Question: How does the parity-violating asymmetry of the Yb ¹S₀ → ³D₁ line scale, and where does the linear formula stop working?

The ¹S₀ → ³D₁ line of ytterbium at 408 nm joins two even-parity states, so it has no ordinary electric-dipole (E1) amplitude. I have read that the weak interaction supplies a purely imaginary amplitude E_PV, and that in a static electric field E this interferes with a Stark amplitude βE to give a rate proportional to β²E²[1 ± 2 Im(E_PV)/(βE)].

Why is it imaginary, and how can it then interfere with the Stark amplitude? The bracket diverges as E → 0, so should the field be as small as possible? What are the dimensionless parameters, and where are the crossovers?

Answer

The asymmetry does not diverge. For an isolated M = 0 line without background it peaks at 1 where the two amplitudes are equal. The counting signal-to-noise ratio has a plateau at higher fields. I derive the rate from symmetry first, then take each parameter to its limits in a solvable model.

1. Why E_PV is imaginary

Take an atom without nuclear spin, with a ground state i of J = 0 and an excited level f of J = 1, both even. Light with a real unit polarisation vector ε couples through the electric dipole operator D alone. It is faint enough for the golden rule, so a rate is a squared amplitude times a constant, which I drop. In the notation, E_i, E_f and E_n are energies, E_PV is a dipole matrix element, and every other E is an electric field strength.

The weak Hamiltonian H_W is a Hermitian rotational scalar, odd under parity and even under time reversal T. It mixes odd states n into both levels. If its matrix elements are small compared with the energy denominators, first-order perturbation theory gives, for the M = 0 state of f,

E_PV = Σ_n [ ⟨f|D_z|n⟩⟨n|H_W|i⟩/(E_i − E_n) + ⟨f|H_W|n⟩⟨n|D_z|i⟩/(E_f − E_n) ].   (1)

This is ⟨f|O|i⟩ with O = D_z Λ_i H_W + H_W Λ_f D_z, where Λ_i = Σ_n |n⟩⟨n|/(E_i − E_n) and Λ_f is defined likewise. T maps each energy level onto itself and the denominators are real, so T commutes with Λ_i and Λ_f. It also commutes with D and H_W, and hence with O.

Fix the phases by T|J,M⟩ = P(−1)^(J−M)|J,−M⟩, where P = ±1 is the parity of the state. For J = 1 use the Cartesian states |x⟩ = (|−1⟩ − |+1⟩)/√2, |y⟩ = i(|−1⟩ + |+1⟩)/√2 and |z⟩ = |0⟩. Then T leaves the ground state and the odd Cartesian states unchanged, and reverses the sign of f_x, f_y and f_z. Because T is antiunitary,

E_PV* = ⟨Tf|O|Ti⟩ = −E_PV,  so  E_PV = iζ with ζ real.   (2)

2. The interference and its handedness

Add a static field of strength E along a unit vector u. The perturbation −E D·u also commutes with T, so putting it in place of H_W in (1) gives a Stark amplitude that is imaginary by the same argument. The amplitudes to f_x, f_y and f_z form a vector a. Rotational symmetry makes its weak part proportional to ε, and its Stark part, which is bilinear in u and ε, proportional to u×ε:

a = i(ζ ε + βE u×ε),  with β real.   (3)

Changing the phase of f multiplies both terms by the same factor. The content of (2) that is independent of convention is therefore that ζ/β is real, which is what lets the two terms interfere.

Let a magnetic field B along z separate the sublevels M, and choose u = ±x̂ and ε = (0, sin θ, cos θ) with 0 < θ < π/2. Then u×ε = ±(0, −cos θ, sin θ), and the rates to the three sublevels are

W₀ = (βE sin θ ± ζ cos θ)²,
W₁ = W₋₁ = ½(βE cos θ ∓ ζ sin θ)².   (4)

At θ = π/4 the first of these is

W₀ = ½β²E² [ 1 ± 2 Im(E_PV)/(βE) + ζ²/(βE)² ].   (5)

Your formula is (5) without its last term. The cross term in W₀ is proportional to (ε·ẑ)[(u×ε)·ẑ] = ± sin θ cos θ. Since ε and u are polar vectors and ẑ, the direction of B, is axial, this product is a pseudoscalar: it is the handedness of the fields. It changes sign when the electric field or θ is reversed, and keeps its sign when B is reversed.

3. The scale of the weak matrix element

For a nonrelativistic electron of mass m and a point nucleus of weak charge Q_W, take the contact interaction

H_W = G_F Q_W [σ·p δ³(r) + δ³(r) σ·p]/(4√2 mc),

where σ holds the Pauli matrices and the overall sign is absorbed in Q_W. The Fermi constant G_F is an energy times a volume, and p/(mc) on the scale of the Bohr radius a₀ is the fine-structure constant α. Dimensional analysis thus gives G_F Q_W α/a₀³ times a function of the nuclear charge Z.

To find that function, note that the operator joins a wavefunction with a nonzero value at the origin (s) to one with a nonzero slope there (p½). The p½ spinor near the origin is proportional to σ·r, and (σ·p)(σ·r) acting on a constant spinor gives −3iħ. In terms of the radial functions, the matrix element has the magnitude

w_sp = 3ħ G_F |Q_W| R_s(0) R_p′(0)/(16√2 π mc).

Assume Z ≫ 1, so that there is an inner region, reaching to Zr ≫ 1 in atomic units, where the potential is −Z/r and the binding energy can be dropped. The regular solution there is a Bessel function,

r R_l = √(2r/ν³) J_(2l+1)(√(8Zr)).

Its prefactor matches the envelope √(2/(πν³p)), with p = √(2Z/r), of a normalised semiclassical state with level spacing 1/ν³, where ν is the effective quantum number. Small r then gives R_s(0) = 2√(Z/ν³) and R_p′(0) = (2/3)√(Z³/ν³). With the same ν for both orbitals,

w_sp = G_F |Q_W| α Z²/(4√2 π ν³ a₀³).   (6)

If |Q_W| grows in proportion to Z at fixed ν, this scales as Z³.

4. A seven-state model and its dimensionless groups

Keep the ground state, the level f at ħω above it, and one odd J = 1 level n at Δ above f. The model has no other states and no continuum. Rotational symmetry and the phases of section 1 leave three real constants:

⟨n_j|D_k|i⟩ = d₁ δ_jk,
⟨f_j|D_k|n_l⟩ = i d₂ e_jkl,
⟨f_j|H_W|n_l⟩ = −i w δ_jl,

where e_jkl is the Levi-Civita symbol. I take d₁, d₂, w and Δ positive. The first term of (1) vanishes here, because a scalar cannot join J = 0 to J = 1, while both Stark terms survive:

ζ = w d₁/Δ,
β = d₁d₂ [1/Δ − 1/(Δ + ħω)],
ζ/β = (w/d₂)(1 + Δ/ħω).   (7)

The ratio ζ/β is an electric field. For Δ ≫ ħω the two Stark terms nearly cancel, so β falls as 1/Δ² and ζ/β grows as Δ. For Δ ≪ ħω both ζ and β scale as 1/Δ, and their ratio tends to w/d₂. A close odd level therefore enlarges E_PV without enlarging the asymmetry at a given field.

For numbers I use the given wavelength and Z = 70. The rest are assumed round parameters, so every result below belongs to the model and is no measured property of ytterbium:

• G_F/(ħc)³ = 1.2 × 10⁻²³ eV⁻², |Q_W| = 100 and ν = 2;
• w = κ w_sp, where κ = 1 stands for the angular and configuration coefficients;
• Δ = 0.07 eV, d₁ = 2 ea₀ and d₂ = 0.1 ea₀.

These give w = 1.56 × 10⁻¹¹ eV and Δ/ħω = 0.0230. From here on I take the limit Δ/ħω → 0 by leaving the ground state unpolarised, so that β = d₁d₂/Δ. Then

ζ = 4.47 × 10⁻¹⁰ ea₀,
β = 1.51 × 10⁻⁸ ea₀ per V/cm,
ζ/β = 0.0296 V/cm.

Three more quantities complete the model. A Zeeman energy U = gμ_B B acts on f alone, each component of the line has a Lorentzian half-width γ in energy, and a background rate b² adds to the signal. The six energies w, d₂E, Δ, ħω, U and γ form five independent ratios, which I choose as

• Δ/ħω, treated above;
• ξ = w cot θ/(d₂E), the weak amplitude over the Stark amplitude;
• s = 2√(w² + d₂²E²)/Δ, the strength of the mixing of f with n;
• ρ = U/γ, the Zeeman resolution;
• δ/U, where δ = d₂²E²/Δ is the Stark shift.

The angle θ and the ratio b/(βE) are the remaining two groups. The working point for the numbers is E = 1000 V/cm, θ = π/4 and B = 10 mT.

5. Low electric field

Define the asymmetry A as the difference of the rates for the two signs of u, divided by their sum. For the isolated M = 0 line, (4) gives

A = 2ξ/(1 + ξ²),  ξ = E_weak/E,  E_weak = (ζ/β) cot θ.   (8)

Its two limits are

ξ ≪ 1:  A = 2ξ(1 − ξ² + …),
ξ ≫ 1:  A = (2/ξ)(1 − 1/ξ² + …).

So A rises linearly from zero with E, reaches 1 at E = E_weak, and then falls as 1/E. At the peak the two amplitudes cancel for one handedness, and that rate vanishes. The apparent divergence comes from dropping the last term of (5), which is the largest term when E → 0.

The linear result 2ξ exceeds A by the factor 1 + ξ², so it is good to 1% for E ≥ 10 E_weak. In the model E_weak = 0.0296 V/cm, and the working point has A = 5.91 × 10⁻⁵.

6. High electric field or small gap

The mixing of f with n can be solved without expanding in s. The block of the Hamiltonian that joins them acts on a vector v as

V v = −i(w v + d₂E u×v).

In the yz plane, u× is a rotation through a right angle, so in that plane VV† is V₀² times the unit matrix, with V₀² = w² + d₂²E². Hence f_z couples to the single normalised state n′ = V†f_z/V₀, and n′ couples back to f_z alone. The Zeeman term does not act on this pair.

The pair is a two-level system with gap Δ and coupling V₀. Its lower eigenstate is cos φ f_z − sin φ n′, with tan 2φ = s. The light reaches this state through n′, with the amplitude

a_z = i d₁ sin φ (w cos θ ± d₂E sin θ)/V₀.

Writing q = √(1 + s²), so that sin²φ = (1 − 1/q)/2, we get

W₀ = F(s) (βE sin θ ± ζ cos θ)²,
F(s) = 4 sin²φ/s² = 2/[q(q + 1)].   (9)

The limits are

s ≪ 1:  F = 1 − 3s²/4 + …,
s ≫ 1:  F = (2/s²)(1 − 1/s + …).

F is the same for both handednesses, so it cancels from A, and (8) holds at every s in this model. The rate does change: at high field it stops growing as E² and tends to ½d₁² sin²θ, half the rate of the allowed transition to n_y.

For w ≪ Δ the crossover s = 1 lies at

E_mix = Δ/(2d₂) = 6.61 × 10⁷ V/cm.

The same formula removes the divergence of (1) at small Δ. At E = 0 the amplitude has magnitude d₁ sin φ cos θ, which levels off at d₁ cos θ/√2 once Δ falls below about 2w. The model has 2w/Δ = 4.47 × 10⁻¹⁰, so first order in H_W is sufficient.

7. Magnetic field and polarisation angle

Adding the three rates in (4) gives

W₀ + W₁ + W₋₁ = β²E² + ζ².

The interference cancels in the sum, so an asymmetry in the total excitation rate requires the Zeeman components to be at least partly resolved. Take s ≪ 1 and δ ≪ γ, and tune the light to the M = 0 line. Each side component then contributes with the Lorentzian weight L = 1/(1 + ρ²), and the total rate is

W = (βE sin θ ± ζ cos θ)² + L(βE cos θ ∓ ζ sin θ)².   (10)

At θ = π/4 this multiplies the asymmetry by (1 − L)/(1 + L):

A = [2ξ/(1 + ξ²)] ρ²/(2 + ρ²).   (11)

The extra factor is (ρ²/2)(1 − ρ²/2 + …) for ρ ≪ 1 and 1 − 2/ρ² + … for ρ ≫ 1. It equals one half at ρ = √2.

Assume pure LS coupling, for which the Landé formula gives g = 1/2 for ³D₁, and assume γ/h = 10 MHz. The crossover is then at B = 2.02 mT. The working point has ρ = 7.00 and δ/γ = 9.67 × 10⁻⁵, and it keeps the fraction 0.961 of the asymmetry.

The side components also limit what a small θ can gain. For (ζ/βE)² ≪ L, equation (10) gives

A = 2(ζ/βE)(1 − L) tan θ/(tan²θ + L).

This follows cot θ for tan θ ≫ √L and falls linearly to zero for tan θ ≪ √L. The maximum lies at tan θ = √L, where A = (ζ/βE) ρ²/√(1 + ρ²). At the working fields this is θ = 0.141 rad and A = 2.05 × 10⁻⁴, against 5.68 × 10⁻⁵ at θ = π/4.

The Stark shift competes with the Zeeman splitting. For s ≪ 1 it lowers f_y and f_z by δ relative to f_x, while the Zeeman term couples f_x to f_y with strength U. The three energies are −δ and −δ/2 ± √(U² + δ²/4). The M = 0 line is therefore separated from its nearest neighbour by √(U² + δ²/4) − δ/2, with the limits

δ ≪ U:  U − δ/2 + …,
δ ≫ U:  (U²/δ)(1 − U²/δ² + …).

At fixed B a high electric field thus closes the gap that keeps the interference visible. The crossover δ = U lies at

E_Zee = √(UΔ)/d₂ = 2.69 × 10⁵ V/cm.

8. Which field gives the best signal-to-noise ratio?

Suppose that B is large enough to isolate the M = 0 line at each electric field considered, and that the light follows the shifted line. Let the counts for the two handednesses be independent Poisson variables with means N± = K(W₀ + b²). Here K is the exposure, and b is independent of E and of the handedness.

The signal is N₊ − N₋ = 4KF βEζ sin θ cos θ, and its variance is N₊ + N₋. The squared signal-to-noise ratio is then

S² = 8Kζ² cos²θ · η,
η = F/[1 + ξ² + E_bg²/(F E²)],   (12)

where E_bg = b/(β sin θ) is the field at which the Stark rate equals the background. For E_weak ≪ E_bg ≪ E_mix there are three regimes:

E ≪ E_bg:  η = (E/E_bg)²(1 − E²/E_bg² + …),
E_bg ≪ E ≪ E_mix:  η = 1 − E_bg²/E² − (3/4)E²/E_mix² + …,
E ≫ E_mix:  η = 2(E_mix/E)²(1 − E_mix/E + …).

The middle regime is a plateau. There the asymmetry falls as 1/E and the relative counting noise falls as 1/E too, so S depends on ζ and on neither β nor E at leading order. This is where a close odd level helps: at fixed exposure S is proportional to ζ, and hence to 1/Δ.

The plateau ends, with η = 1/2, near E_bg on the low side. On the high side it ends near F = 1/2, which means q = (√17 − 1)/2 or E = 1.20 E_mix. Minimising the sum of the two corrections on the plateau gives

E_opt = (4/3)^(1/4) √(E_bg E_mix),
1 − η = √3 E_bg/E_mix at E_opt.   (13)

With an assumed background amplitude b = 10⁻⁶ ea₀, the model has E_bg = 93.5 V/cm and E_opt = 8.45 × 10⁴ V/cm. The working point already has η = 0.991, so raising the field to E_opt improves S by less than 1%. At E = E_weak, where the asymmetry without background is largest, η is 1.00 × 10⁻⁷. Making the field as small as possible is therefore the wrong choice.

The plateau of η, from E_bg to about E_mix, lies far above the field at which the asymmetry peaks. The figure shows both against E for the isolated M = 0 line at θ = π/4, with η for b = 10⁻⁶ ea₀ and A without background. The linear formula 2ξ follows A across the whole plateau and fails only near and below E_weak, where A turns over and 2ξ keeps growing as the field is lowered.

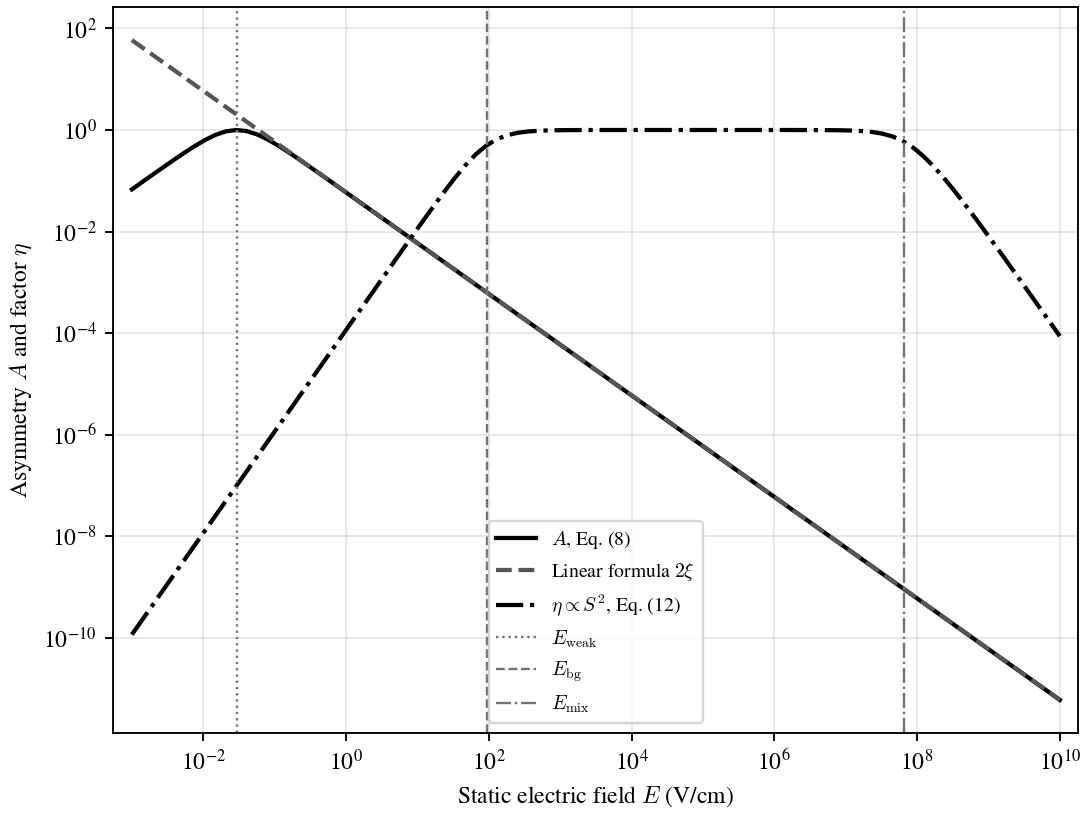

Without background, S = A√(N₊ + N₋). Reaching S = 100 with the asymmetry of the isolated line at the working point takes 2.86 × 10¹² counts in total.

9. The crossovers in order

For the model at θ = π/4 and B = 10 mT, the electric-field scales are:

• E_weak = 0.0296 V/cm, where the weak and Stark amplitudes are equal;
• E_bg = 93.5 V/cm, where the Stark rate equals the background;
• E_opt = 8.45 × 10⁴ V/cm, where the signal-to-noise ratio of an isolated line peaks;
• E_Zee = 2.69 × 10⁵ V/cm, where the Stark shift equals the Zeeman energy;
• E_mix = 6.61 × 10⁷ V/cm, where the Stark amplitude saturates.

The formula in the question describes the M = 0 line at θ = π/4, with the background subtracted, when ξ ≪ 1, s ≪ 1, ρ ≫ 1 and δ ≪ U. If also δ ≪ γ, the asymmetry with its leading corrections is

A = [2 Im(E_PV)/(βE)] (1 − ξ² − 2/ρ² + …),

and the M = 0 rate carries the further factor 1 − 3s²/4. At the working point ξ² = 8.75 × 10⁻¹⁰, 3s²/4 = 1.71 × 10⁻¹⁰ and 2/ρ² = 0.0408, so the overlap of the Zeeman components is the largest of the three corrections.